# Shaking an adhered sphere off a vibrating carrier wall

**Question.** An elastic glass sphere of radius $R$ and density $\rho$ adheres to a flat carrier wall. The work of adhesion is $W$, the energy per unit area needed to separate the two surfaces. The wall vibrates along its normal with displacement amplitude $X$ and angular frequency $\omega$. Use Johnson–Kendall–Roberts (JKR) adhesion, and neglect weight and contact resonance. Show by two methods that quasi-static detachment requires

$$\omega^2X>\frac{9W}{8\rho R^2}.$$

State what each method assumes, and evaluate the threshold for a sphere of diameter 50 µm. **[20 marks]**

## Conventions

The outward normal points from the wall to the sphere. The load $F$ is positive when it pulls the sphere outward. The contact is a disc of radius $a$, and $\delta$ is the approach of the two bodies, positive for indentation. The combined modulus $E^*$ is defined by

$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2},$$

where $E_i$ and $\nu_i$ are the Young's moduli and Poisson ratios of sphere and wall.

"Quasi-static" means that the sphere shares the wall's acceleration and that the contact is in equilibrium under the instantaneous load. Detachment means that the load has passed the largest value for which an equilibrium contact exists.

## Method 1: stresses at the contact edge [8 marks]

**Step 1: split the contact stress.** For a given $a$, the stress is the sum of a Hertz pressure and the tension under a flat punch that is pulled outward. The Hertz pressure and its resultant are

$$p_H(r)=\frac{2E^*}{\pi R}\sqrt{a^2-r^2},\qquad P_H=\int_0^a 2\pi r\,p_H\,dr=\frac{4E^*a^3}{3R}.$$

A flat punch pulled with force $T$ moves outward by $\delta_1=T/(2E^*a)$. Its tension inside the disc, and the gap that it opens outside, are

$$\sigma(r)=\frac{T}{2\pi a\sqrt{a^2-r^2}},\qquad w(r)=\frac{2\delta_1}{\pi}\arccos\frac ar .$$

The tension integrates to $T$ over the disc. The net outward load is therefore

$$F=T-P_H .$$

**Step 2: find the energy released at the edge.** At a small distance $s$ inside the edge, and at a small distance $t$ outside it,

$$\sigma\simeq\frac{T}{2\pi a\sqrt{2as}},\qquad w\simeq\frac{2\delta_1}{\pi}\sqrt{\frac{2t}{a}} .$$

Let the edge recede by $\Delta$. A point at distance $s$ inside the old edge then lies at $t=\Delta-s$ outside the new one. The work that would close this strip again, per unit area, is the energy release rate:

$$G=\lim_{\Delta\to0}\frac1{2\Delta}\int_0^\Delta\sigma(s)\,w(\Delta-s)\,ds
=\lim_{\Delta\to0}\frac{1}{2\Delta}\,\frac{T\delta_1}{\pi^2a^2}\int_0^\Delta\sqrt{\frac{\Delta-s}{s}}\,ds .$$

The last integral equals $\pi\Delta/2$, so

$$G=\frac{T\delta_1}{4\pi a^2}=\frac{T^2}{8\pi E^*a^3}.$$

The Hertz pressure varies as $s^{1/2}$ and the Hertz gap as $t^{3/2}$. Their contributions to the integral are of order $\Delta^2$ or higher and vanish from $G$ in the limit.

**Step 3: impose equilibrium.** The edge is in equilibrium when $G=W$. This gives $T=\sqrt{8\pi WE^*a^3}$ and

$$F_{\rm eq}(a)=\sqrt{8\pi WE^*a^3}-\frac{4E^*a^3}{3R}.$$

**Step 4: find the largest load.** Put $y=a^{3/2}$, so that $F_{\rm eq}=\alpha y-\beta y^2$ with $\alpha=\sqrt{8\pi WE^*}$ and $\beta=4E^*/(3R)$. The maximum is at $y=\alpha/(2\beta)$:

$$a_c^3=\frac{9\pi WR^2}{8E^*},\qquad F_c=\frac{\alpha^2}{4\beta}=\frac32\pi WR .$$

The modulus cancels from $F_c$. If $F>F_c$, then $T=F+P_H$ exceeds $\sqrt{8\pi WE^*a^3}$ at every $a$. Hence $G>W$ at every $a$, and the edge recedes until contact is lost. If $F<F_c$, an equilibrium exists with $a>a_c$. There $F_{\rm eq}$ decreases with $a$, so a slightly larger disc has $G>W$ and shrinks, while a slightly smaller one has $G<W$ and grows. This equilibrium is stable.

**Step 5: apply Newton's second law in the laboratory frame.** Let the wall's outward displacement be $X\cos\omega t$. The sphere has the same acceleration, $-\omega^2X\cos\omega t$. The contact must pull the sphere towards the wall with the force

$$F(t)=m\omega^2X\cos\omega t,\qquad m=\frac43\pi\rho R^3 .$$

Its peak occurs when the wall is farthest outward. Detachment requires $m\omega^2X>F_c$, that is

$$\omega^2X>\frac{\tfrac32\pi WR}{\tfrac43\pi\rho R^3}=\frac{9W}{8\rho R^2}.$$

## Method 2: total energy and the loss of its minimum [7 marks]

This method uses no stress distribution and no edge singularity. It finds the load at which the total energy ceases to have a minimum.

**Step 1: find the elastic energy.** Build the state $(a,\delta)$ in two stages.

First, press the bodies together without adhesion until the contact radius is $a$. Hertz geometry gives $\delta_H=a^2/R$. The incremental stiffness of a contact of radius $a'$ is $2E^*a'$, so

$$P_H(a)=\int_0^a2E^*a'\,\frac{2a'}R\,da'=\frac{4E^*a^3}{3R},$$

and the stored energy is

$$\int_0^aP_H(a')\,\frac{2a'}R\,da'=\frac{8E^*a^5}{15R^2}.$$

Second, hold $a$ fixed and change the approach from $\delta_H$ to $\delta$. The response is linear with stiffness $2E^*a$, which adds $P_H(\delta-\delta_H)+E^*a(\delta-\delta_H)^2$. The sum of both stages is

$$U_E(a,\delta)=E^*\left(a\delta^2-\frac{2a^3\delta}{3R}+\frac{a^5}{5R^2}\right).$$

**Step 2: add adhesion and inertia.** In the frame of the wall, the sphere feels the inertial force $F=m\omega^2X\cos\omega t$ outward. An outward displacement lowers $\delta$, so the potential of this force is $+F\delta$. Forming the contact lowers the surface energy by $\pi a^2W$. The total is

$$V(a,\delta)=U_E(a,\delta)-\pi a^2W+F\delta .$$

**Step 3: eliminate the approach.** At fixed $a$, $V$ is quadratic in $\delta$ with the positive coefficient $E^*a$. Its minimum lies at

$$\delta=\frac{a^2}{3R}-\frac{F}{2E^*a}.$$

Substitution leaves a function of one variable:

$$V(a)=\frac{4E^*a^5}{45R^2}+\frac{Fa^2}{3R}-\pi Wa^2-\frac{F^2}{4E^*a}.$$

**Step 4: count the stationary points.** Write $q=4E^*a^3/(3R)$, which grows with $a$. Differentiation gives

$$\frac{dV}{da}=\frac{1}{4E^*a^2}\left[q^2+(2F-6\pi WR)\,q+F^2\right].$$

One quarter of the discriminant of the bracket is

$$(F-3\pi WR)^2-F^2=3\pi WR\,(3\pi WR-2F).$$

For $0<F<\tfrac32\pi WR$ there are two distinct roots. Their sum $6\pi WR-2F$ and their product $F^2$ are positive, so both roots are positive. The derivative is negative between them and positive outside. The larger root is therefore a minimum of $V(a)$, the adhered state, and the smaller root is a maximum, the barrier to detachment.

At $F=\tfrac32\pi WR$ the two roots merge. For any larger $F$ the bracket is positive for every $a>0$. The energy then falls steadily as the contact shrinks, and no adhered state remains.

The dip that holds the sphere on the wall becomes shallower as the load grows, and at $F=F_c=\tfrac32\pi WR$ only a level point is left, at the radius $a_c$ of Method 1. The curves show $V(a)$ in units of $\pi Wa_c^2$ against $a/a_c$, each at a fixed ratio $F/F_c$. In these units they are the same for every $W$, $R$ and $E^*$.

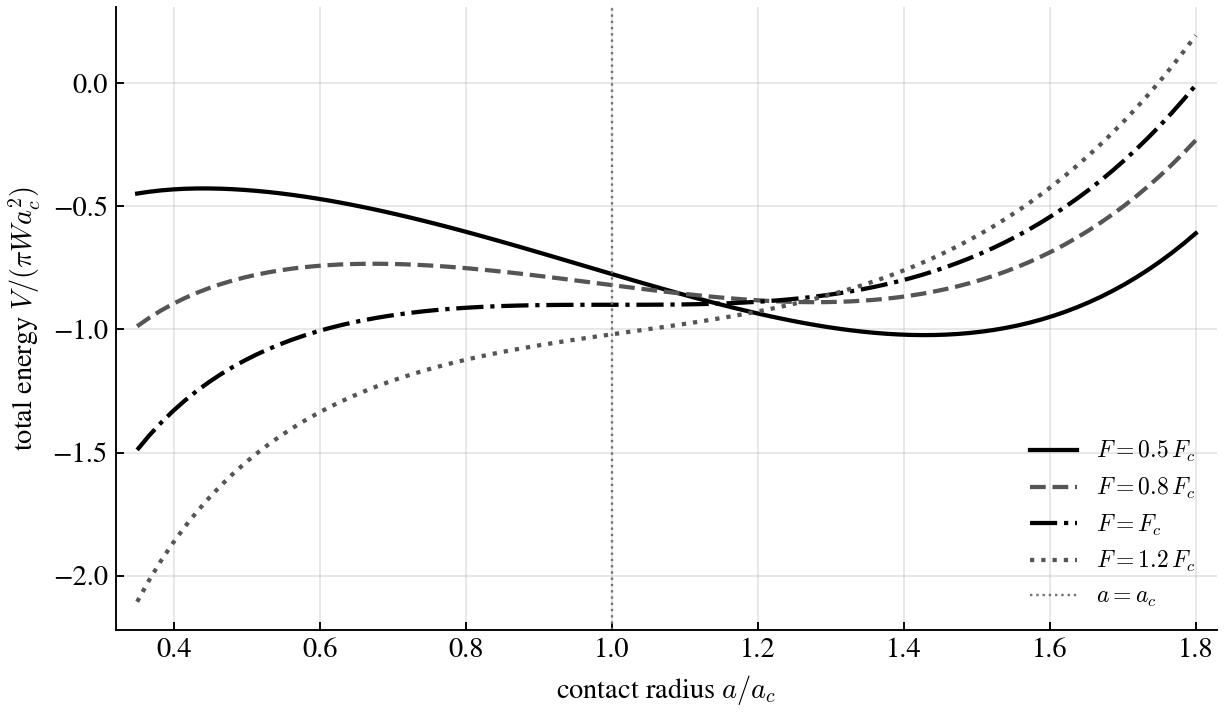

**Step 5: insert the peak load.** The largest inertial load in a cycle is $m\omega^2X$. The adhered state disappears during the cycle when

$$\frac43\pi\rho R^3\,\omega^2X>\frac32\pi WR
\quad\Longrightarrow\quad
\omega^2X>\frac{9W}{8\rho R^2}.$$

## What each route assumes [2 marks]

**Both routes** assume:

- a smooth, homogeneous sphere on a smooth flat wall, with linear elasticity and $a\ll R$;
- frictionless contact, with motion and load along the normal;
- JKR adhesion: surface energy is gained over the contact disc, and no attraction acts across the gap outside it;
- the same $W$ for opening and closing the contact, with no plastic or viscous loss;
- quasi-static response and no weight.

**Method 1** further takes as known the Hertz pressure and the stress and gap of a flat punch. It uses the local criterion $G=W$ at the edge and Newton's law in the laboratory frame.

**Method 2** further takes as known the Hertz relation $\delta_H=a^2/R$ and the punch stiffness $2E^*a$. It uses a global energy, with the inertial force represented by a potential in the frame of the wall.

## Numerical evaluation [3 marks]

The sphere has $R=$ 25 µm. The model uses an assumed density of 2500 kg/m³ and an assumed work of adhesion of 0.05 J/m². The results below belong to this model.

| Quantity | Value |
|---|---|
| Mass $m$ | 1.64 × 10⁻¹⁰ kg |
| Pull-off force $F_c$ | 5.89 × 10⁻⁶ N |
| Threshold $\omega^2X$ | 36000 m/s² |

Let the transport vibration have a frequency of 200 Hz and an amplitude of 10 µm. Its peak acceleration is 15.8 m/s², which is below the threshold, so the sphere stays on the wall. At this frequency the amplitude would have to exceed 0.0228 m.

**Check on weight.** For any orientation of the wall, weight changes the normal load by at most $mg$. It shifts the threshold acceleration by at most $g=$ 9.81 m/s², a fraction 2.73 × 10⁻⁴ of its value. Even with $g$ added in full, the given vibration stays below the threshold.

**Check on contact resonance.** From Method 1, the approach is

$$\delta=\frac{a^2}{R}-\frac{T}{2E^*a}=\frac{a^2}{R}-\sqrt{\frac{2\pi Wa}{E^*}} .$$

At zero load $T=P_H$, which gives $a_0^3=9\pi WR^2/(2E^*)$. Differentiating there gives

$$\frac{dF_{\rm eq}}{da}=-\frac{2E^*a_0^2}{R},\qquad \frac{d\delta}{da}=\frac{5a_0}{3R},\qquad k_0=-\frac{dF_{\rm eq}}{d\delta}=\frac65E^*a_0 .$$

With an assumed $E^*$ of 3 GPa, $a_0$ is 0.528 µm and the resonance frequency $\sqrt{k_0/m}/(2\pi)$ is 5.42 × 10⁵ Hz. The drive frequency is a fraction 3.69 × 10⁻⁴ of this. At pull-off $dF_{\rm eq}/da=0$ while $d\delta/da=4a_c/(3R)$, so the stiffness falls to zero there. The zero-load frequency thus supports the quasi-static treatment of the given vibration, whose peak load is a fraction 4.39 × 10⁻⁴ of $F_c$. At the threshold itself, quasi-static response remains a premise of the result.